Appendix A. Area weighting in the Kirste–Porod correction for a porous glass

A.1 Model and conventions

A porous Vycor-type glass is modelled as silica with empty, straight channels of circular cross section. The channels are parallel within a block and do not touch; the blocks are randomly oriented. All channels have the same length L, and their end faces and the block boundaries are left out. A number fraction f = 0.6 (assumed) has radius R₁ = 2 nm (assumed); the rest has radius R₂ = 8 nm (assumed).

I(q) is the scattered intensity per unit sample volume, Δρ the difference in scattering length density between silica and pore, S/V the interface area per sample volume, and C₁, C₂ the principal curvatures. Parts of I(q) that oscillate with q are averaged out, and terms through q⁻⁶ are kept. The correction is then a number K, of dimension 1/length², in

I(q) = 2π (Δρ)² (S/V) q⁻⁴ [1 + K/q²].

For a single channel C₁ = 1/R and C₂ = 0, which gives K = 3/(8R²), as derived in A.5.

A.2 Wrong attempt: the average is taken over the number of channels

The result of this section is wrong. The attempt starts from the single-channel value 3/(8R²) and averages it over the channels, each counted once:

K_num = (3/8) [f/R₁² + (1 − f)/R₂²].

With the model's parameters this is K_num = 0.0586 nm⁻². At q = 1.5 nm⁻¹ the attempt therefore arrives at a bracket of

1 + K_num/q² = 1.0260 (wrong).

A.3 The symptom

Draw an imaginary cross section through the middle of every narrow channel and count the two halves separately. No wall has moved, so I(q) is unchanged. The number fraction of narrow pieces, however, rises from f to 2f/(1 + f) = 0.750, and the same recipe now returns 0.0718 nm⁻² in place of 0.0586 nm⁻².

With m pieces per narrow channel the fraction is mf/[1 + (m − 1)f]. It tends to 1 as m grows, and K_num tends to 3/(8R₁²), as if the wide channels were absent. A quantity that depends on how the pores are counted cannot be a coefficient of the intensity.

A.4 The faulty line

The faulty line is the average

K = Σ nᵢKᵢ / Σ nᵢ (wrong),

where nᵢ is the number of channels of kind i. The value Kᵢ is a correction relative to the leading term of its own kind, and that leading term is proportional to the area Sᵢ. Adding the contributions gives

Σ Sᵢ (1 + Kᵢ/q²) = S [1 + (1/q²) Σ SᵢKᵢ/S], with S = Σ Sᵢ.

The weights are thus Sᵢ/S. Halving a channel doubles the count and halves the area of each piece, so these weights do not change.

A.5 The mended derivation

Let χ be 1 in the pores and 0 in the silica, φ the pore fraction, and C(r) the average of χ(x)χ(x + r) over positions x and over directions of r. Then

I(q) = (Δρ)² (4π/q) ∫₀^∞ r [C(r) − φ²] sin(qr) dr.

Step 1: from volume to surface. The gradient of χ is −n times a delta function on the interface, n being the unit normal pointing out of the pore. Applying the Laplacian to C, integrating by parts once and averaging over directions gives

∇²C = −[1/(4πr²V)] ∫dS ∫dS′ (n·n′) δ(|s′ − s| − r).

The outer integral runs over area. This is the origin of the area weighting.

Step 2: the inner integral. Let the interface be smooth, and let r be so small that only the sheet around s contributes. In polar coordinates ρ, θ of the tangent plane at s the height of the sheet is z = κρ²/2 + O(ρ³), with the normal curvature κ(θ) = C₁cos²θ + C₂sin²θ. The projected area element is n·n′ dS′ = ρ dρ dθ. From r² = ρ² + z² follows

ρ² = r² − κ²r⁴/4 + O(r⁵).

The r⁵ term changes sign under θ → θ + π and drops out on integration over θ. The inner integral is the θ integral of (1/2) d(ρ²)/dr, hence

2πr − (r³/2) ∫₀^2π κ² dθ.

The mean of κ² over θ is

(3/8)(C₁² + C₂²) + C₁C₂/4 = (C₁ + C₂)²/4 + (C₁ − C₂)²/8.

Step 3: the correlation function. Define K as the area average

K = (1/S) ∫dS [(C₁ + C₂)²/4 + (C₁ − C₂)²/8].

Then ∇²C = −(S/V) [1/(2r) − Kr/4]. Since ∇²r = 2/r and ∇²r³ = 12r, the solution with C(0) = φ is

C(r) = φ − (S/V) (r/4) (1 − Kr²/12) + …

Step 4: the intensity. With a convergence factor exp(−εr),

∫₀^∞ rⁿ exp[−(ε − iq)r] dr = n!/(ε − iq)ⁿ⁺¹.

For ε → 0 the imaginary part is 0 for n = 1, −2/q³ for n = 2 and 24/q⁵ for n = 4. The constant term of C − φ² therefore drops out, the linear term gives 2π(S/V)q⁻⁴, and the cubic term gives 2π(S/V)Kq⁻⁶. The result is

I(q) = 2π (Δρ)² (S/V) q⁻⁴ [1 + K/q²], with K averaged over area.

For equal spheres the bracket is 1 + 1/(qR)²; for equal cylinders it is 1 + 3/[8(qR)²].

Step 5: the model glass. A channel has area 2πRL, so its weight is proportional to R:

K_area = (3/8) [f/R₁ + (1 − f)/R₂] / [fR₁ + (1 − f)R₂].

A.6 Size of the error

Subtracting the two averages gives

K_num − K_area = (3/8) f(1 − f)(R₁ − R₂)²(R₁ + R₂) / {R₁²R₂² [fR₁ + (1 − f)R₂]}.

This is positive whenever both kinds are present and the radii differ: counting by number gives the narrow channels too much weight. For the model glass:

K_area = 0.0298 nm⁻²
K_num = 0.0586 nm⁻²
K_num/K_area = 1.96

At q = 1.5 nm⁻¹ the correct bracket is 1.0133, against the wrong 1.0260. If S/V is obtained by dividing a given q⁴I(q) by 2π(Δρ)² and by the bracket, the wrong bracket makes S/V too small by 1.2 %.

The Bessel form of the cylinder intensity decides between the two independently. For qL → ∞ the orientational average for one channel, per unit (Δρ)², is 4π³R²L J₁²(qR)/q³. Writing J₁ = M cos ψ and Y₁ = M sin ψ and averaging over the phase ψ replaces J₁² by (J₁² + Y₁²)/2. Relative to 2π(2πRL)q⁻⁴ this is

B(x) = (πx/2) [J₁²(x) + Y₁²(x)], x = qR.

Adding the intensities of all channels, without interference between them, gives the bracket

[fR₁B(qR₁) + (1 − f)R₂B(qR₂)] / [fR₁ + (1 − f)R₂] = 1.0124.

This value lies closer to the area-weighted bracket than to the number-weighted one.

q varies along the horizontal axis, while f = 0.6, R₁ = 2 nm and R₂ = 8 nm are held fixed; plotted is q² times the excess of the bracket over 1, which is the constant K in the two averaged forms. With growing q the Bessel form rises towards K_area and stays well below K_num.

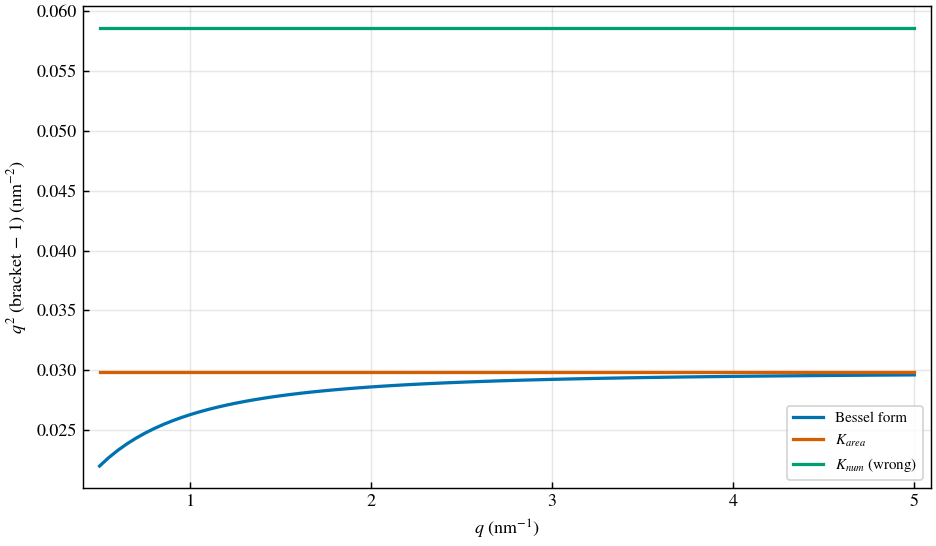

